False-alarm rate of a hydrogen detector from threshold crossings of filtered noise

1. Result and conventions

A catalytic hydrogen detector raises an alarm when its reading passes 10 percent of the lower flammability limit. With no leak present, noise alone can carry the reading over that level. Count each upward crossing as one false alarm. For stationary Gaussian white noise that has passed through two first-order filters with time constants t₁ and t₂, the mean number of upward crossings per unit time is

ν = [1/(2π√(t₁t₂))] exp[−h²/(2s²)].

Here h is the height of the threshold above the mean reading, and s is the standard deviation of the output of the second filter. Readings, h and s are all expressed in percent of the lower limit, so the limit itself is not needed as a concentration.

Let w be the white noise, y the output of the first filter and x the output of the second, each measured from its mean. The filters have unit gain at zero frequency:

t₁ dy/dt = −y + w
t₂ dx/dt = −x + y

The noise has ⟨w(t)w(t′)⟩ = S₀ δ(t−t′), where S₀ is its two-sided spectral density and frequency integrals carry dω/2π. Angle brackets denote means. The filters have run long enough for x and y to be stationary. Both are linear in w, so they are jointly Gaussian.

The path y(t) is continuous. Since dx/dt = (y−x)/t₂, the path x(t) has a continuous derivative.

The number N of upward crossings in a time T is defined as the largest k for which there are times a₁ < b₁ < a₂ < b₂ < … < a_k < b_k in that interval with x(a_i) < h < x(b_i) for every i. In words, N counts passages from below the threshold to above it. Then ν = ⟨N⟩/T.

2. Route A: the slope at the threshold

This route finds the joint distribution of the reading and its slope, then counts crossings through the slope.

Step A1: second moments. Over a short time dt the filter equations give

dy = −(y/t₁)dt + dW/t₁, with ⟨dW²⟩ = S₀dt
dx = [(y−x)/t₂]dt

The increment dW is independent of the present x and y. The product dx·dy is of order dt^(3/2), so it adds nothing to a rate of change. In the stationary state all second moments are constant, which gives three balances.

From ⟨x²⟩: 2⟨x(y−x)⟩/t₂ = 0, so ⟨xy⟩ = ⟨x²⟩ = s².

From ⟨xy⟩: ⟨y(y−x)⟩/t₂ − ⟨xy⟩/t₁ = 0, so ⟨y²⟩ = s²(1 + t₂/t₁).

From ⟨y²⟩: −2⟨y²⟩/t₁ + S₀/t₁² = 0, so ⟨y²⟩ = S₀/(2t₁).

The last two together give s² = S₀/[2(t₁+t₂)].

Step A2: the slope. Write v = dx/dt = (y−x)/t₂. Its correlation with x is ⟨xv⟩ = (⟨xy⟩ − ⟨x²⟩)/t₂ = 0. Its mean square is

u² = ⟨v²⟩ = (⟨y²⟩ − 2⟨xy⟩ + ⟨x²⟩)/t₂²
= (s²t₂/t₁)/t₂²
= s²/(t₁t₂).

Jointly Gaussian variables that are uncorrelated are independent. The joint density of x and v at one time is therefore

p(x,v) = [1/(2πsu)] exp[−x²/(2s²) − v²/(2u²)].

Step A3: counting. Consider a narrow strip of half-width ε around the threshold and form

J_ε = (1/2ε) ∫ max(v,0) dt, taken over the times in T at which |x−h| < ε.

By Bulinskaya's theorem, a process with continuously differentiable paths and a bounded density of x touches the level h with zero slope with probability zero. The crossings in T are then finite in number, and each has a nonzero slope. For small enough ε, each upward crossing traverses the whole strip, and the integral of v dt over that traverse is 2ε. It adds 1 to J_ε. Downward crossings add 0. Hence J_ε → N as ε → 0.

The mean of J_ε follows from the joint density:

⟨J_ε⟩ = (T/2ε) ∫ da ∫₀^∞ v p(a,v) dv, with a from h−ε to h+ε.

As ε → 0 this tends to T ∫₀^∞ v p(h,v) dv. Rice's theorem states that this limit equals ⟨N⟩ for a stationary Gaussian process with continuously differentiable paths and a nondegenerate pair (x,v). Both conditions hold here, since s and u are positive.

Step A4: the integral. Since ∫₀^∞ v exp[−v²/(2u²)] dv = u²,

ν = [u/(2πs)] exp[−h²/(2s²)].

Inserting u/s = 1/√(t₁t₂) gives the result.

3. Route B: two readings a short time apart

This route never uses a slope. It finds the probability that one reading lies below the threshold and the next one above it, then lets the time between them shrink.

Step B1: autocorrelation from the spectrum. Each filter multiplies the spectral density by 1/(1+ω²t²), with its own time constant t. The output spectrum is

S(ω) = S₀/[(1+ω²t₁²)(1+ω²t₂²)].

For t₁ ≠ t₂, partial fractions give

S(ω) = [S₀/(t₁²−t₂²)] · [t₁²/(1+ω²t₁²) − t₂²/(1+ω²t₂²)].

The inverse transform of 1/(1+ω²t²) is exp(−|τ|/t)/(2t). For τ ≥ 0 the autocorrelation is therefore

⟨x(0)x(τ)⟩ = S₀[t₁exp(−τ/t₁) − t₂exp(−τ/t₂)]/[2(t₁²−t₂²)].

At τ = 0 this equals s² = S₀/[2(t₁+t₂)]. Division by s² gives the correlation coefficient

ρ(τ) = [t₁exp(−τ/t₁) − t₂exp(−τ/t₂)]/(t₁−t₂).

For equal time constants t, the limit of this difference quotient is the derivative of t·exp(−τ/t) with respect to t, so ρ(τ) = (1+τ/t)exp(−τ/t).

Expand ρ for small τ. The linear terms cancel, and the quadratic term is τ²(1/t₁ − 1/t₂)/[2(t₁−t₂)] = −τ²/(2t₁t₂). Thus

ρ(τ) = 1 − τ²/(2t₁t₂) + O(τ³).

The equal-time-constant form has the same expansion with t₁ = t₂ = t.

Step B2: crossings on a grid. Divide T into 2ⁿ equal steps of length Δ. Let N_n be the number of steps that begin below h and end above h. With probability one, no grid reading equals h.

Halving the steps cannot reduce this count: if a step begins below and ends above, one of its two halves does the same. By continuity, the times a_i and b_i in the definition of N can be moved slightly to points of a fine enough grid. Hence N_n rises to N as n → ∞. The monotone convergence theorem then gives ⟨N_n⟩ → ⟨N⟩. By stationarity ⟨N_n⟩ = (T/Δ)P(Δ), where

P(Δ) = probability that x(0) < h < x(Δ).

Therefore ν is the limit of P(Δ)/Δ as Δ → 0 through these grids.

Step B3: the two-reading probability. Put X = x(0)/s, Y = x(Δ)/s and z = h/s. The pair is Gaussian with unit variances and correlation r = ρ(Δ). Its density is

φ(a,b;r) = exp{−(a²−2rab+b²)/[2(1−r²)]}/[2π√(1−r²)].

Differentiation shows that ∂φ/∂r = ∂²φ/∂a∂b. Integrating both sides over a > z and b > z gives

(d/dr) Prob(X>z, Y>z) = φ(z,z;r) = exp[−z²/(1+r)]/[2π√(1−r²)].

As r → 1 the two readings coincide, and Prob(X>z, Y>z) tends to Prob(Y>z). Since P(Δ) = Prob(Y>z) − Prob(X>z, Y>z), it is the integral of φ(z,z;r) from r = ρ(Δ) to r = 1. With r = cos θ and cos α = ρ(Δ), this becomes

P(Δ) = (1/2π) ∫₀^α exp[−z²/(1+cos θ)] dθ.

Step B4: the limit. The integrand does not increase between θ = 0 and θ = α, so

(α/2π) exp[−z²/(1+ρ(Δ))] ≤ P(Δ) ≤ (α/2π) exp(−z²/2).

From 2sin²(α/2) = 1 − ρ(Δ) = Δ²/(2t₁t₂) + O(Δ³) it follows that α/Δ → 1/√(t₁t₂). Also ρ(Δ) → 1. Divided by Δ, both bounds tend to the same value:

ν = [1/(2π√(t₁t₂))] exp(−z²/2).

With z = h/s this is the result again.

4. What each route assumes

Both routes assume stationary Gaussian white noise, two linear first-order filters in series with positive time constants, a constant mean and threshold, and a reading that is watched continuously.

Route A further uses:
- the filter equations in time, from which the moments follow without a spectrum;
- a continuous slope with finite variance, independent of the reading at the same time;
- Bulinskaya's theorem, to exclude tangential contact with the threshold;
- Rice's theorem, to exchange the limit of a narrow strip with the mean.

Route B further uses:
- the output spectrum and its inverse transform;
- continuous paths, without any use of their slope;
- the Gaussian distribution of two readings at different times;
- the monotone growth of the grid count, to exchange the limit of short steps with the mean.

The second filter is essential to a finite rate. If t₂ → 0 at fixed t₁ and S₀, then s² tends to the finite value S₀/(2t₁), while the factor 1/√(t₁t₂) grows without bound.

5. A model detector

Take a model detector in which the sensing bead acts as the first filter and the amplifier as the second, with white noise entering ahead of both. The assumed parameters are t₁ = 8 s, t₂ = 2 s, s = 1.5 percent of the lower limit, and a mean reading of 1 percent of the lower limit. The numbers below belong to this model.

The threshold lies h = 9 percent of the limit above the mean, so h/s = 6. The factor before the exponential is 0.0398 per second. The false-alarm rate is ν = 6.06 × 10⁻¹⁰ per second, or 0.0191 per year of 365 days of 86400 s each.

Several detectors. Means add whether or not the noises are correlated. For 50 identical detectors, the expected number of crossings is 0.956 per year. If any one detector can trip the interlock, this number is also an upper bound on the expected number of trips that begin with a crossing.

Probability of an alarm. A reading above h at some time in T either starts above h or makes at least one upward crossing. The probability of at least one crossing cannot exceed the mean number of crossings. Hence

Prob(alarm within T) ≤ ½ erfc[h/(s√2)] + νT.

For one detector and one year the right-hand side is 0.0191. This bound does not require the crossings to be independent.

Drift of the mean. A rise d of the mean lowers h to h−d. While h−d stays positive, the rate is multiplied by exp{[h²−(h−d)²]/(2s²)}. For an assumed drift of 1 percent of the limit the factor is 43.7.

Solving the result for h gives the margin needed for an allowed rate ν* below 1/(2π√(t₁t₂)):

h = s√{2 ln[1/(2π√(t₁t₂) ν*)]}.

If 0.1 false alarms per detector and year are allowed, the margin must be at least 8.58 percent of the limit. The mean reading may then rise to 1.42 percent of the limit before the allowance is used up.

The expected number of false alarms per detector and year is plotted on a logarithmic scale against the mean reading, with the alarm level fixed at 10 percent of the limit, s = 1.5 percent of the limit, t₁ = 8 s and t₂ = 2 s. It climbs steeply as the mean drifts upward and meets the allowance of 0.1 per year at a mean reading of 1.42 percent of the limit.

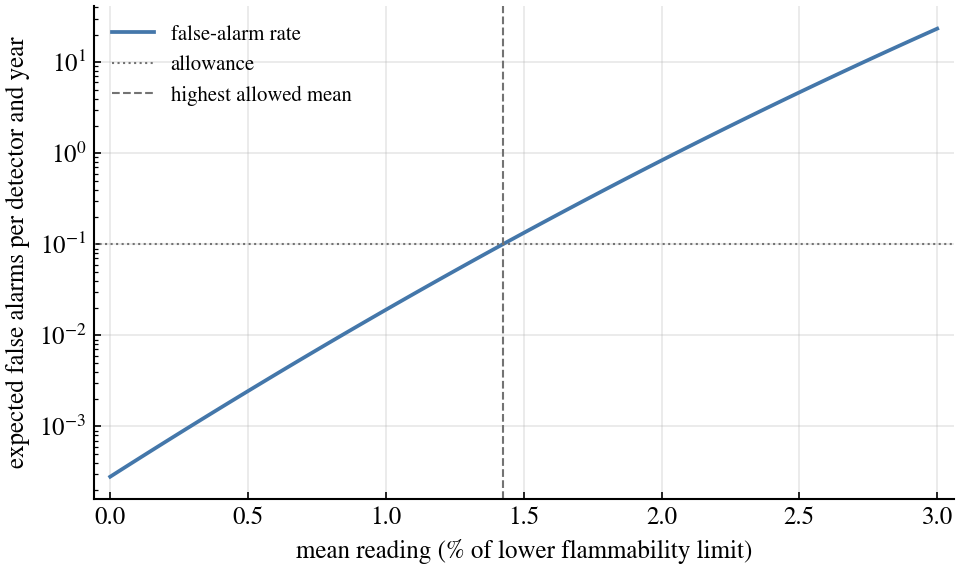

A slower amplifier. At fixed S₀ a change of t₂ also changes s. Substituting s² = S₀/[2(t₁+t₂)] gives

ν = [1/(2π√(t₁t₂))] exp[−h²(t₁+t₂)/S₀].

Both factors fall as t₂ grows. Raising t₂ to an assumed 4 s lowers s to 1.37 percent of the limit and multiplies the false-alarm rate by 0.0193.

Sampled readings. A detector that compares the reading with the threshold at intervals Δ counts P(Δ)/Δ crossings per unit time. This cannot exceed ν, because every passage found on the grid is also a passage of the continuous path. For an assumed interval of 1 s, the integral in step B3 gives 0.840 times the continuous rate.